# How single-trap threshold steps respond when a percolating channel is changed

## The question

An n-channel silicon planar transistor has a gate width $W=$ 90 nm and a gate length $L=$ 90 nm. It operates in subthreshold at small drain bias. Random boron acceptors in the depleted silicon raise the local threshold by different amounts, so the current prefers a percolation path.

One interface trap captures one electron. Its threshold step $\Delta V_T$ is the increase in gate voltage that restores the drain current at the same drain bias. Two quantities are of interest:

- the mean step, averaged over uniformly distributed trap sites;
- the step of a trap at the bottleneck of the percolation path.

How does each respond to the following changes, made one at a time?

1. Five boron acceptors are added to every ninth of the gate area.
2. A blocked region beside the bottleneck loses 14 acceptors.
3. The temperature rises from 300 K to 400 K.
4. The oxide thickness rises from 1 nm to 2 nm.
5. The width is doubled by placing an identical copy of the channel alongside.

## The result that answers it

**Local conductance.** Let $\sigma(\mathbf r)$ be the sheet conductance and $\varphi(\mathbf r)$ the electron quasi-Fermi potential, expressed as a voltage. In subthreshold take

$$\sigma(\mathbf r)=\sigma_0\exp\!\left[\frac{V_G-V_T(\mathbf r)}{v}\right],\qquad v=\frac{nk_BT}{q}.$$

Here $q>0$ is the elementary charge. The prefactor $\sigma_0$ and the slope factor $n$ are uniform over the gate area, and the trap changes neither.

**Dissipation weight.** At small drain bias $V_D$ the current obeys $\nabla\cdot(\sigma\nabla\varphi)=0$. The potential is fixed at source and drain, and no current crosses the side edges. With device conductance $G=I/V_D$, the Joule power is

$$GV_D^2=\int\sigma|\nabla\varphi|^2\,d^2r .$$

Define the local share of this power per unit area as

$$w(\mathbf r)=\frac{\sigma|\nabla\varphi|^2}{GV_D^2},\qquad \int w\,d^2r=1 .$$

**Response to a weak local change.** Vary $\sigma$ at fixed $V_D$:

$$V_D^2\,\delta G=\int\delta\sigma\,|\nabla\varphi|^2\,d^2r+2\int\sigma\nabla\varphi\cdot\nabla\delta\varphi\,d^2r .$$

By current continuity, the last integrand equals $\nabla\cdot(\delta\varphi\,\sigma\nabla\varphi)$. Its integral is a boundary term. This term vanishes because $\delta\varphi=0$ at the contacts and the normal current is zero at the sides. Hence

$$\frac{\delta G}{G}=\int\frac{\delta\sigma}{\sigma}\,w\,d^2r .$$

A local threshold increase $u(\mathbf r)\ll v$ gives $\delta\sigma/\sigma=-u/v$. A gate-voltage increase $\Delta V_T\ll v$ gives $\delta\sigma/\sigma=+\Delta V_T/v$ everywhere. Requiring the two to cancel yields

$$\boxed{\Delta V_T=\int u(\mathbf r)\,w(\mathbf r)\,d^2r}$$

**Average over sites.** Let $u(\mathbf r;\mathbf s)$ be the local change caused by a trap at $\mathbf s$. Take the electrostatics as linear, with mobile charge left out. A uniform density $N_t$ of electrons at the oxide–silicon interface requires an extra gate voltage $qN_t/C_{ox}$ at fixed surface potential, where $C_{ox}$ is the oxide capacitance per area. By superposition this voltage is also $N_t\int u(\mathbf r;\mathbf s)\,d^2s$. If the gate edges cut off no part of this integral, then

$$\int u(\mathbf r;\mathbf s)\,d^2s=\frac{q}{C_{ox}} .$$

Averaging the boxed result over sites and exchanging the integrals gives

$$\boxed{\langle\Delta V_T\rangle=\frac{1}{WL}\int w(\mathbf r)\,\frac{q}{C_{ox}}\,d^2r=\frac{q}{C_{ox}WL}}$$

The percolation pattern has dropped out of the mean. It remains in the individual steps through $w$.

## A channel small enough to calculate by hand

Divide the gate area into nine equal tiles. Stations A, B and C follow one another from source to drain, and each has three parallel lanes. The model assumes an equipotential line across the channel between neighbouring stations. It also assumes that each charge acts uniformly over its own tile, so that no footprint is cut by an edge.

The oxide has an assumed relative permittivity of 3.9. The silicon is depleted to an assumed fixed depth $d=$ 20 nm, where an equipotential plane begins. The static dielectric constant of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). The slope factor is then

$$n=1+\frac{\varepsilon_{Si}t_{ox}}{\varepsilon_{ox}d}=1.15,\qquad v=29.7\ \text{mV}.$$

A trapped electron raises the threshold of its own tile by

$$u_0=\frac{q}{C_{ox}(WL/9)}=5.16\ \text{mV}.$$

An ionized acceptor at depth $z$ raises it by $u_0(1-z/d)$, since the equipotential plane supplies the rest of the compensating charge. The acceptors are taken as evenly spread in depth, so their mean contribution is $u_0/2$ each. A tile with $N$ acceptors therefore has a relative conductance

$$g=e^{-\kappa(N-N_{B3})},\qquad \kappa=\frac{u_0}{2v}=0.0867.$$

The reference count $N_{B3}$ sets $g_{B3}=1$ and cancels from all weights. The given acceptor counts are:

| Station | Lane 1 | Lane 2 | Lane 3 |
|---|---:|---:|---:|
| A, source side | 40 | 52 | 47 |
| B, middle | 60 | 59 | 42 |
| C, drain side | 44 | 36 | 49 |

The most conductive tiles of the three stations form the path A1–B3–C2.

Let $G_j$ be the sum of the three conductances in station $j$, and let $R=1/G_A+1/G_B+1/G_C$. Power is voltage times current, so the dissipation weight of a tile is its station's voltage share times the tile's current share:

$$w_{ji}=\lambda_j s_{ji},\qquad \lambda_j=\frac{1/G_j}{R},\qquad s_{ji}=\frac{g_{ji}}{G_j}.$$

These weights are integrated over a tile and have no unit:

| Station | Voltage share | $w$, lane 1 | $w$, lane 2 | $w$, lane 3 |
|---|---:|---:|---:|---:|
| A | 0.303 | 0.159 | 0.0563 | 0.0869 |
| B | 0.475 | 0.0693 | 0.0756 | 0.330 |
| C | 0.223 | 0.0610 | 0.122 | 0.0396 |

Tile B3 has the largest weight. It is the bottleneck: station B takes the largest voltage share, and B3 carries most of the current there. A trap in B3 gives

$$\Delta V_{B3}=u_0w_{B3}=1.70\ \text{mV},$$

while the mean step is $u_0/9=$ 0.573 mV. The bottleneck step is 2.97 times the mean.

## Prediction by reasoning

For the mean, inspect $q/(C_{ox}WL)$. For the bottleneck, ask what happens to $u_0$, to the voltage share of station B and to the current share of B3. A compact form of the last two is

$$\ln w_{B3}=\ln g_{B3}-2\ln G_B-\ln R .$$

**1. Five more acceptors in every tile.** All conductances fall by the same factor. Voltage shares and current shares stay as they were. The device threshold rises by $5u_0/2=$ 12.9 mV, but neither trap step changes.

**2. A blocked neighbour opens.** Remove 14 acceptors from B1. The mean contains no acceptor count, so it stays put. At the bottleneck, B1 takes current away from B3, and station B takes a smaller share of the voltage. Both effects reduce the B3 step.

For the size, differentiate $\ln w_{B3}$ with respect to $\ln g_{B1}$. Since $\partial\ln R/\partial\ln g_{B1}=-w_{B1}$,

$$\frac{\partial\ln w_{B3}}{\partial\ln g_{B1}}=-2s_{B1}+w_{B1}=-s_{B1}(2-\lambda_B).$$

Each removed acceptor raises $\ln g_{B1}$ by $\kappa$. Holding the starting slope over all removals predicts a weight of 0.252. As B1 opens, $s_{B1}$ grows and $\lambda_B$ falls, so the slope becomes more negative. The true weight must lie below this estimate.

**3. A higher temperature.** The charges and capacitances are held fixed, so $u_0$ and the mean step do not change. The voltage $v$ grows in proportion to $T$, and $\kappa$ falls as $1/T$. The same boron pattern now produces less conductance contrast.

Let $\langle N\rangle_j$ be the current-weighted mean acceptor count in station $j$, and let $\langle N\rangle_w=\sum_j\lambda_j\langle N\rangle_j$. Differentiation gives

$$p=\frac{\partial\ln w_{B3}}{\partial\ln\kappa}
=\kappa\left(2\langle N\rangle_B-N_{B3}-\langle N\rangle_w\right)=0.675.$$

The exponent is positive, so heating reduces the bottleneck weight. Extending this slope as a power law, $w_{B3}\propto\kappa^p$, predicts 0.272 at 400 K.

**4. A thicker oxide.** Doubling $t_{ox}$ halves $C_{ox}$. The mean step and $u_0$ both double. The slope factor changes from $n$ to $2n-1$, which is less than $2n$. Hence $\kappa=u_0/(2v)$ also increases, and with it the contrast of the boron pattern.

The bottleneck is hit twice: the local change doubles, and its weight rises. Its step should therefore more than double. The power law predicts a weight of 0.485 and a step 2.94 times the original.

**5. A second channel alongside.** The gate area doubles, so the mean halves. The tile area and $u_0$ are unchanged. The voltage shares also stay the same, while the original B3 now carries half its former share of the total current. Its step halves too.

## Prediction by calculation

Recalculate the tile conductances for each changed condition and insert them into $w_{B3}=g_{B3}/(G_B^2R)$. For the doubled width, each $G_j$ includes both copies.

The tile model also gives the step without the weak-change expansion. Multiply $g_{B3}$ by $e^{-u_0/v}$, calculate the new resistance $R'$, and restore the original current with the gate:

$$\Delta V_{B3}^{\text{finite}}=v\ln\frac{R'}{R}.$$

This tests whether one electron is weak enough for the sum-rule weight to give a useful size.

| Condition | Mean step (mV) | $w_{B3}$ | B3 step, first order (mV) | B3 step, finite (mV) |
|---|---:|---:|---:|---:|
| Starting device | 0.573 | 0.330 | 1.70 | 1.71 |
| 1. Five acceptors added per tile | 0.573 | 0.330 | 1.70 | 1.71 |
| 2. B1 opened | 0.573 | 0.208 | 1.07 | 1.05 |
| 3. Temperature raised | 0.573 | 0.272 | 1.40 | 1.40 |
| 4. Oxide thickness doubled | 1.15 | 0.469 | 4.84 | 5.03 |
| 5. Width doubled | 0.286 | 0.165 | 0.850 | 0.815 |

The largest relative difference between the last two columns is 4.1 percent.

The calculation confirms each predicted sign:

- **Uniform boron addition** leaves both steps unchanged.
- **Opening B1** leaves the mean alone and multiplies the first-order B3 step by 0.629. The calculated weight lies below the constant-slope estimate, as the reasoning required.
- **Heating** leaves the mean alone and multiplies the B3 step by 0.825. The power-law estimate of this factor was 0.823.
- **Thickening the oxide** doubles the mean but multiplies the B3 step by 2.84. The extra factor beyond two comes from stronger percolation.
- **Doubling the width** halves both first-order steps.

## Reading the changes as a design rule

The calculation separates two kinds of change. Changes 2 and 3 redistribute a fixed total weight: whatever B3 loses, the other eight tiles gain. They narrow the gap between the bottleneck step and the mean without moving the mean. Changes 4 and 5 alter $C_{ox}$ or $WL$ and therefore move the mean itself.

For this channel, a lower mean requires a larger $C_{ox}WL$. A lower bottleneck step at fixed mean requires a smaller dissipation share at B3, obtained here by opening a parallel tile or by reducing the conductance contrast.

The first-order B3 step falls toward a level mean step as acceptors are removed from B1. The other eight tiles keep their starting counts, with $T=$ 300 K and $t_{ox}=$ 1 nm. The constant-slope estimate follows the calculated B3 step at first, then lies increasingly above it.

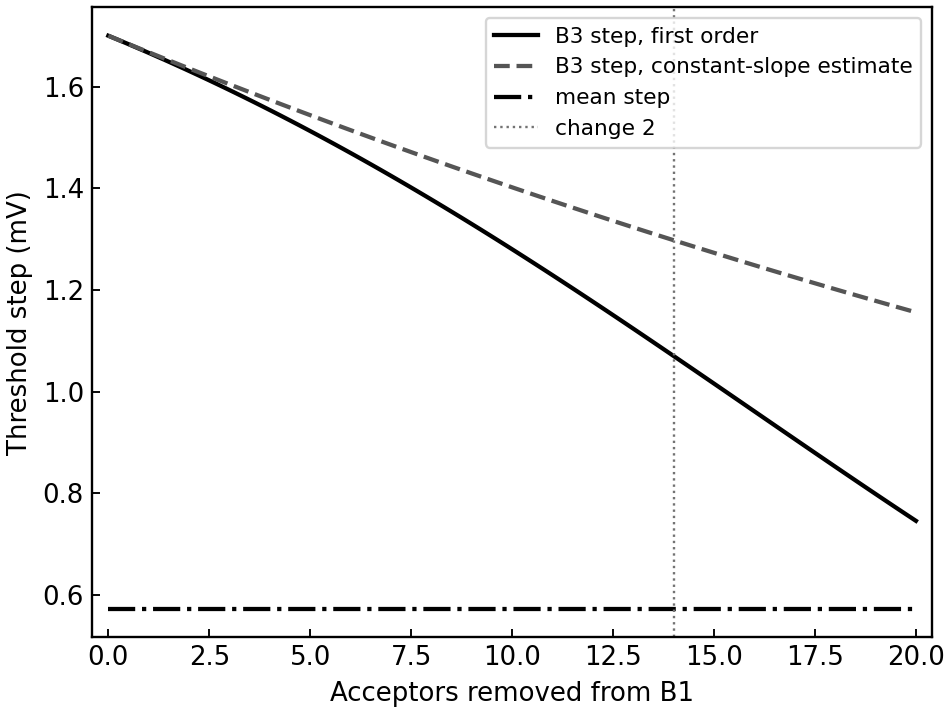

